Dear colleague,

Your p-GaN gate can be treated as two elements in series: the Ni/Au contact on top and the gate diode, from the p-layer to the channel, below. The p-layer has no terminal of its own, so current balance sets its potential. Here is the calculation as a worked problem for a model gate.

\textbf{Problem.} Potentials are measured from the grounded channel, and current densities are positive from the gate metal towards the channel. Both elements have the same area, and no other current reaches the p-layer. The contact leaks linearly, and the lower junction follows a diode law:
\begin{equation}
J_{\mathrm S}=G(V_G-V_p),\qquad
J_{\mathrm D}=J_0\left(e^{V_p/V_n}-1\right),\qquad
V_n=\frac{nk_{\mathrm B}T}{q}.
\end{equation}
The gate voltage is $V_G=$ 3 V and the temperature is $T=$ 300 K. The assumed model parameters are $n=$ 2, $J_0=$ 10⁻²⁵ A\,cm$^{-2}$ and $G=$ 100 A\,V$^{-1}$\,cm$^{-2}$. Call the contact nearly ohmic if $V_G-V_p<V_n$.

Find (a) $V_p$ and the gate current density, (b) the fraction of a small, static gate-voltage change that reaches the p-layer, and (c) the conductance above which the contact is nearly ohmic.

\textbf{Solution.} (a) In steady state the charge of the p-layer is constant, so $J_{\mathrm S}=J_{\mathrm D}$. The difference $J_{\mathrm S}-J_{\mathrm D}$ falls strictly with $V_p$, is positive at $V_p=0$ and negative at $V_p=V_G$. There is therefore one solution, and it lies between these values. Dividing the balance by $G$ gives
\begin{equation}
V_G+\frac{J_0}{G}-V_p=\frac{J_0}{G}\,e^{V_p/V_n}.
\end{equation}
Let $w=(V_G+J_0/G-V_p)/V_n$, which is positive because the right-hand side is. Substituting for $V_p$ and multiplying by $e^w/V_n$ gives
\begin{equation}
we^w=z,\qquad
z=\frac{J_0}{GV_n}\exp\left(\frac{V_G+J_0/G}{V_n}\right).
\end{equation}
Hence $w=W(z)$, the principal branch of the Lambert function, and
\begin{equation}
V_p=V_G+\frac{J_0}{G}-V_nW(z).
\end{equation}

The data give $V_n=$ 51.7 mV. In $J_0/(GV_n)$ the units A\,cm$^{-2}$ cancel, leaving the pure number 1.93 × 10⁻²⁶. The exponent, volts over volts, is 58.0. Thus $z=$ 0.306 and $W(z)=$ 0.240, so that
\begin{equation}
V_p=2.9876\ \mathrm{V},\qquad
V_G-V_p=12.4\ \mathrm{mV}.
\end{equation}
Multiplying this drop by $G$ gives a gate current density of 1.24 A\,cm$^{-2}$.

(b) Taking the logarithm of $we^w=z$ and differentiating with respect to $V_G$ gives $(1+1/w)\,dw/dV_G=1/V_n$. Therefore
\begin{equation}
\frac{dV_p}{dV_G}=1-V_n\frac{dw}{dV_G}=\frac{1}{1+W(z)}=0.806.
\end{equation}
A static change of 1 mV at the gate thus moves the p-layer by 0.806 mV to first order.

(c) Since $J_{\mathrm S}-J_{\mathrm D}$ falls with $V_p$, the solution lies above $V_G-V_n$ precisely when this difference is positive at $V_p=V_G-V_n$. This requires
\begin{equation}
G>G_{\min}=\frac{J_0}{V_n}\left[\exp\left(\frac{V_G}{V_n}-1\right)-1\right].
\end{equation}
Here $G_{\min}=$ 11.2 A\,V$^{-1}$\,cm$^{-2}$. The assumed $G$ exceeds it, so the model contact is nearly ohmic at this gate voltage.

The voltage drop across the contact falls steadily as $G$ rises, and it crosses $V_n$ at $G_{\min}$. The plot shows $V_G-V_p$ against $G$ on logarithmic axes, with $V_G=$ 3 V, $T=$ 300 K, $n=$ 2 and $J_0=$ 10⁻²⁵ A\,cm$^{-2}$ held fixed. The nearly ohmic range lies to the right of the crossing.

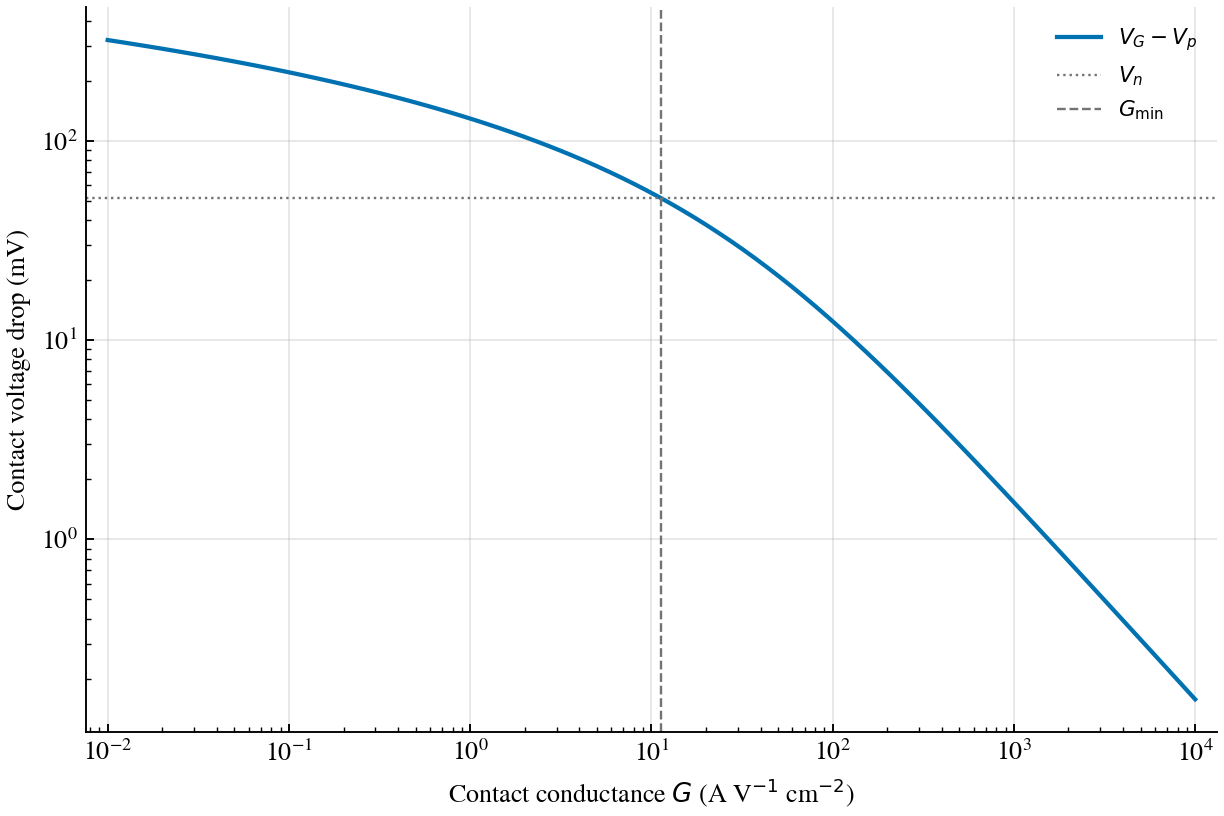

